## Appendix A. Swelling strain and elastic constants of an underlayer line from its buckling threshold

### A.1 Model and unknowns

An organic underlayer line, swollen during etching in a fluorinated plasma, is modelled as an infinitely long upright plate of thickness $w$ (the line width) and height $H$. The coordinate $x$ runs along the line, $z$ runs upward from its foot, and $\zeta(x,z)$ is the sideways deflection. Compressive stress is counted positive. The results hold under four premises.

1. The material is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$. Strains are small, and bending follows Kirchhoff's theory of thin plates ($w\ll H$).
2. The foot is clamped to a rigid base that prevents a change of length. The top and the side walls carry no load, no cap and no contact with a neighbour.
3. Swelling is a uniform, isotropic, stress-free linear strain $\varepsilon$. The values of $\varepsilon$, $E$ and $\nu$ are the same in all lines and in a blanket film given the same treatment.
4. The load-carrying width is $w=b-\delta$, where $b$ is the width read from an image and $\delta$ is an offset common to all lines.

The unknowns are $\varepsilon$, $E$, $\nu$ and $\delta$.

A straight line expands freely upward and sideways, while its total strain along $x$ vanishes. Hooke's law then gives $\varepsilon-\sigma_l/E=0$ for its longitudinal stress $\sigma_l$. The blanket film is held in both directions of its plane, so its biaxial stress $\sigma_b$ obeys $\varepsilon-(1-\nu)\sigma_b/E=0$. Hence

$$\sigma_l=E\varepsilon,\qquad \sigma_b=\frac{E\varepsilon}{1-\nu}.\tag{A1}$$

### A.2 The forward problem

With the bending stiffness $D=Ew^3/[12(1-\nu^2)]$, a small deflection changes the energy by

$$U=\frac12\iint\Big\{D\big[(\nabla^2\zeta)^2-2(1-\nu)(\zeta_{xx}\zeta_{zz}-\zeta_{xz}^2)\big]-\sigma_l w\,\zeta_x^2\Big\}\,dx\,dz.\tag{A2}$$

Different wavelengths $\lambda$ do not couple in this quadratic form. We therefore put $\zeta=f(\eta)\sin(2\pi x/\lambda)$ and define

$$\eta=\frac zH,\qquad a=\frac{2\pi H}{\lambda},\qquad K=\frac{\sigma_l wH^2}{D},\qquad I_m=\int_0^1\big[f^{(m)}(\eta)\big]^2d\eta .$$

The clamp requires $f(0)=f'(0)=0$. Averaging (A2) over a wavelength and using $ff''+f'^2=(ff')'$ gives the energy per unit length

$$\frac{D}{4H^3}\Big[I_2+2a^2I_1+a^4I_0-2\nu a^2f(1)f'(1)-Ka^2I_0\Big].$$

It vanishes when

$$K=\frac{I_2}{a^2I_0}+a^2+\frac{2I_1-2\nu f(1)f'(1)}{I_0}.\tag{A3}$$

The straight line loses stability at $K_c$, the minimum of (A3) over $f$ and $a$. Variation of $f$ yields

$$f''''-2a^2f''+a^4f=Ka^2f,\tag{A4}$$

together with the conditions of zero bending moment and zero effective shear force at the top:

$$f''-\nu a^2f=0,\qquad f'''-(2-\nu)a^2f'=0\qquad(\eta=1).\tag{A5}$$

The characteristic roots of (A4) are $\pm\alpha$ and $\pm i\beta$, with $\alpha^2=a\sqrt K+a^2$ and $\beta^2=a\sqrt K-a^2$. The solution that satisfies the clamp is

$$f=A(\cosh\alpha\eta-\cos\beta\eta)+B\left(\frac{\sinh\alpha\eta}{\alpha}-\frac{\sin\beta\eta}{\beta}\right).$$

Let $P=\alpha^2-\nu a^2$ and $Q=\beta^2+\nu a^2$. Since $\alpha^2-\beta^2=2a^2$, conditions (A5) become

$$\begin{pmatrix}P\cosh\alpha+Q\cos\beta & \dfrac{P\sinh\alpha}{\alpha}+\dfrac{Q\sin\beta}{\beta}\\ \alpha Q\sinh\alpha-\beta P\sin\beta & Q\cosh\alpha+P\cos\beta\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=0 .$$

A nonzero deflection requires a vanishing determinant:

$$\Delta=2PQ+(P^2+Q^2)\cosh\alpha\cos\beta+\frac{\beta^2P^2-\alpha^2Q^2}{\alpha\beta}\sinh\alpha\sin\beta=0.\tag{A6}$$

The lowest root $K(a)$ has its minimum $K_c$ at $a=a_c$, where $\Delta=\partial\Delta/\partial a=0$. With $k=K_c/\pi^2$, the critical stress and the full wavelength at onset are

$$\sigma_c=\frac{k\pi^2E}{12(1-\nu^2)}\left(\frac wH\right)^2,\qquad \lambda=\Lambda H,\qquad \Lambda=\frac{2\pi}{a_c}.\tag{A7}$$

Setting $\sigma_c=E\varepsilon$ cancels the modulus. The critical height is then a linear function of the imaged width:

$$H_c=s\,(b-\delta),\qquad s=\sqrt{\frac{G(\nu)}{\varepsilon}},\qquad G(\nu)=\frac{K_c(\nu)}{12(1-\nu^2)}.\tag{A8}$$

Numerical solution of (A6) gives Table A1.

**Table A1.** Buckling coefficients of the clamped–free line.

| $\nu$ | $k$ | $\Lambda$ | $G$ |
|---|---|---|---|
| 0.2 | 1.375 | 3.253 | 1.178 |
| 0.3 | 1.280 | 3.277 | 1.157 |
| 0.4 | 1.174 | 3.279 | 1.149 |
| 0.5 | 1.054 | 3.255 | 1.155 |

The quotient (A3) is stationary with respect to $f$ at a solution, so its derivatives with respect to $a$ and $\nu$ may be taken at fixed $f$. At the minimum the derivative with respect to $a$ vanishes, and a shift of $a_c$ makes no first-order contribution to $K_c$. It follows that

$$a_c^4=\frac{I_2}{I_0},\qquad \frac{dK_c}{d\nu}=-\frac{2f(1)f'(1)}{I_0}.\tag{A9}$$

By Rayleigh's principle for a cantilever, $I_2/I_0\ge\mu^4$, where $\mu$ = 1.875 is the first positive root of $1+\cos\mu\cosh\mu=0$. The model thus requires $\Lambda\le2\pi/\mu$ = 3.351, whatever the value of $\nu$.

These results determine which data are needed. Neither $H_c$ nor $\lambda$ contains $E$, so a stress must be measured to obtain the modulus. Across the rows of Table A1, the largest $\Lambda$ exceeds the smallest by 0.80 %. Moreover, $\Lambda$ rises between the first two rows and falls between the last two, so a wavelength does not fix $\nu$ uniquely. We take $\nu$ from the two stresses in (A1) and reserve the wavelengths for a check.

### A.3 Data

The following values are made for the exercise and rounded as readings would be. The parameters inferred from them belong to the model and describe no particular material. For each of five widths, Table A2 lists the height at which ripples first appear in a series of lines of increasing height, and the wavelength at that onset.

**Table A2.** Readings at the onset of buckling.

| $b_i$ (nm) | $H_i$ (nm) | $\lambda_i$ (nm) |
|---|---|---|
| 14 | 93 | 300 |
| 18 | 119 | 390 |
| 22 | 154 | 500 |
| 26 | 180 | 610 |
| 30 | 213 | 700 |

Each height has a standard uncertainty $u_H$ = 3 nm and each wavelength $u_\lambda$ = 10 nm. The widths are taken as free of error apart from the offset $\delta$. The stress in straight lines below the threshold is $\sigma_l$ = 61 MPa, and that in the blanket film is $\sigma_b$ = 92 MPa, each with a standard uncertainty $u_\sigma$ = 2 MPa. All random errors are taken as independent and of zero mean.

### A.4 Inversion

Let $n$ be the number of lines in Table A2, let a bar denote the mean over them, and let $S=\sum_i(b_i-\bar b)^2$. Minimising $\chi^2=\sum_i[H_i-s(b_i-\delta)]^2/u_H^2$ gives

$$s=\frac1S\sum_i(b_i-\bar b)H_i,\qquad \delta=\bar b-\frac{\bar H}{s}.\tag{A10}$$

The data have $\bar b$ = 22.0 nm, $\bar H$ = 151.8 nm and $S$ = 160 nm². They yield $s$ = 7.525 and $\delta$ = 1.83 nm, with $\chi^2$ = 2.1 for three degrees of freedom.

Equations (A1) and (A8) now give the other parameters in sequence:

$$\nu=1-\frac{\sigma_l}{\sigma_b},\qquad \varepsilon=\frac{G(\nu)}{s^2},\qquad E=\frac{\sigma_l}{\varepsilon}.\tag{A11}$$

The stress ratio gives $\nu$ = 0.337. At this value (A6) yields $K_c$ = 12.26, $\Lambda$ = 3.280 and $G$ = 1.153. Therefore $\varepsilon$ = 2.04 % and $E$ = 3.00 GPa.

### A.5 Propagation of random errors

Errors are propagated to first order. The estimates $\bar H$ and $s$ are linear in the heights, with weights $1/n$ and $(b_i-\bar b)/S$. Their variances are therefore $u_H^2/n$ and $u_s^2=u_H^2/S$, and their covariance vanishes because $\sum_i(b_i-\bar b)=0$. From (A10), $d\delta=-d\bar H/s+\bar H\,ds/s^2$, so

$$u_\delta=\frac{u_H}{s}\sqrt{\frac1n+\frac{\bar H^2}{s^2S}}.\tag{A12}$$

The three parameters in (A11) depend on the independent quantities $s$, $\sigma_l$ and $\sigma_b$. Their relative uncertainties are $r_s=u_s/s$ = 3.15 %, $r_l=u_\sigma/\sigma_l$ = 3.28 % and $r_b=u_\sigma/\sigma_b$ = 2.17 %. Differentiating the first relation in (A11) gives

$$d\nu=(1-\nu)(d\ln\sigma_b-d\ln\sigma_l),\qquad u_\nu=(1-\nu)\sqrt{r_l^2+r_b^2}.\tag{A13}$$

This error reaches the strain through $G$, with the coefficient

$$\gamma=(1-\nu)\frac{d\ln G}{d\nu}=(1-\nu)\left[\frac{1}{K_c}\frac{dK_c}{d\nu}+\frac{2\nu}{1-\nu^2}\right].\tag{A14}$$

Evaluating (A9) with the buckling mode gives $dK_c/d\nu$ = −10.35. The two terms in the bracket are -0.844 and 0.760. The fall of the buckling coefficient with $\nu$ thus offsets the rise of the bending stiffness, leaving $\gamma$ = -0.056. The other two relations in (A11) give

$$d\ln\varepsilon=-\frac{2}{s}\,ds-\gamma\,d\ln\sigma_l+\gamma\,d\ln\sigma_b,$$

$$d\ln E=\frac{2}{s}\,ds+(1+\gamma)\,d\ln\sigma_l-\gamma\,d\ln\sigma_b .$$

Squaring and averaging yields the relative variances, and averaging the product yields the covariance $C$ of $\ln\varepsilon$ and $\ln E$:

$$\begin{aligned}r_\varepsilon^2&=4r_s^2+\gamma^2(r_l^2+r_b^2),\\ r_E^2&=4r_s^2+(1+\gamma)^2r_l^2+\gamma^2r_b^2,\\ C&=-4r_s^2-\gamma(1+\gamma)r_l^2-\gamma^2r_b^2 .\end{aligned}\tag{A15}$$

The results are $r_\varepsilon$ = 6.3 % and $r_E$ = 7.0 %. Table A3 collects the estimates.

**Table A3.** Inferred parameters of the model.

| Parameter | Estimate | Standard uncertainty |
|---|---|---|
| Swelling strain $\varepsilon$ (%) | 2.04 | 0.13 |
| Young's modulus $E$ (GPa) | 3.00 | 0.21 |
| Poisson ratio $\nu$ | 0.337 | 0.026 |
| Width offset $\delta$ (nm) | 1.83 | 0.66 |

The slope contributes 99.9 % of the variance of $\varepsilon$ and 81 % of that of $E$. Since $r_s\propto S^{-1/2}$, doubling the spread of the widths at fixed $n$ and $u_H$ divides this contribution by four.

The slope enters $\varepsilon$ and $E$ with opposite signs, and their correlation coefficient is $C/(r_\varepsilon r_E)$ = -0.88. Equations (A15) give $C=(r_l^2-r_\varepsilon^2-r_E^2)/2$, so the product $E\varepsilon$ has the relative uncertainty $r_l$, as $E\varepsilon=\sigma_l$ demands. The product is therefore better determined than either factor.

### A.6 Wavelength check and systematic errors

The wavelengths were not used in the inversion. They give the ratio $\Lambda_{\rm obs}=\bar\lambda/\bar H$, with uncertainty

$$u_\Lambda=\frac{\Lambda_{\rm obs}}{\sqrt n}\sqrt{\frac{u_\lambda^2}{\bar\lambda^2}+\frac{u_H^2}{\bar H^2}}.$$

The result, 3.294 ± 0.041, agrees with the predicted 3.280 within one standard uncertainty. Every $\Lambda$ in Table A1 lies within two standard uncertainties of it. The wavelengths thus support (A7) without discriminating among the tabulated Poisson ratios.

Errors common to all readings follow from (A10) and (A11). A constant added to all widths or all heights changes $\delta$ and leaves $s$, $\nu$, $\varepsilon$ and $E$ unchanged. A factor $1+t$ on all heights divides $\varepsilon$ by $(1+t)^2$ and multiplies $E$ by $(1+t)^2$, leaving $\delta$ and $\nu$ unchanged. A common factor on both stresses multiplies $E$ by that factor and affects no other parameter.

Omitting the offset from the model changes the slope itself. A fit forced through the origin has $s_0=\sum_i b_iH_i/\sum_i b_i^2$ = 6.939. It raises the inferred strain by the fraction $(s/s_0)^2-1$ = 18 %, more than twice $r_\varepsilon$.

How visible is this error in the readings themselves? The plot shows the onset heights of Table A2 against the imaged width, together with the threshold (A8) for $s$ = 7.525 and $\delta$ = 1.83 nm, below which the straight line is stable, and the fit through the origin with $s_0$ = 6.939. The forced fit passes above the readings for the two narrowest lines and below that for the widest, but misses none by more than 6 nm, although it raises the inferred strain by 18 %.

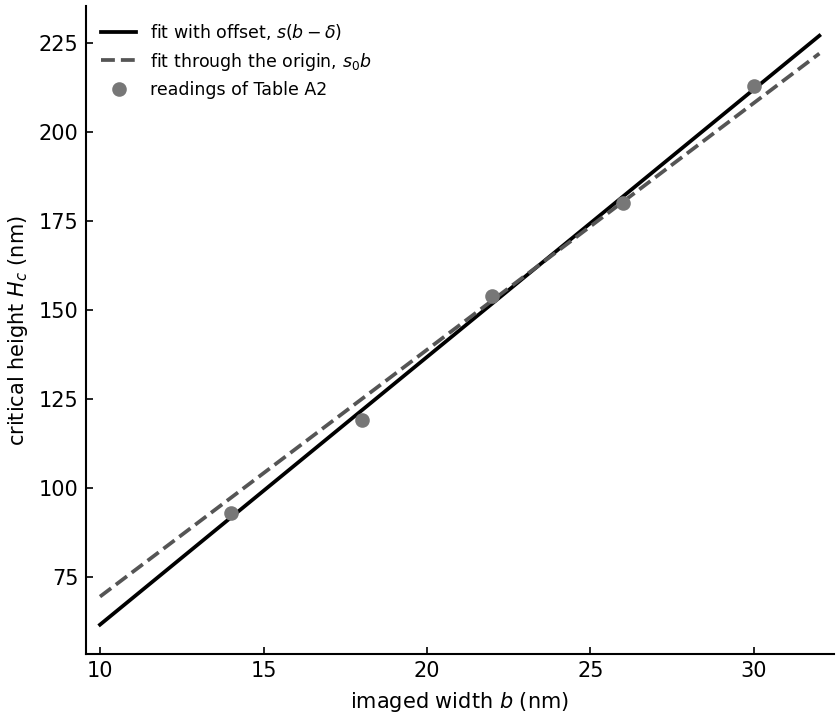

### A.7 Smallest stable width

For a required height $H_*$, (A8) and (A10) give the imaged width $b_*$ above which the straight line is stable. The steps that led to (A12) give its uncertainty:

$$b_*=\bar b+\frac{H_*-\bar H}{s},\qquad u_*=\frac{u_H}{s}\sqrt{\frac1n+\frac{(H_*-\bar H)^2}{s^2S}}.\tag{A16}$$

Neither stress enters these expressions, and $u_*$ is smallest at $H_*=\bar H$. For $H_*$ = 120 nm, the model line is stable against small deflections when its imaged width exceeds 17.77 ± 0.22 nm.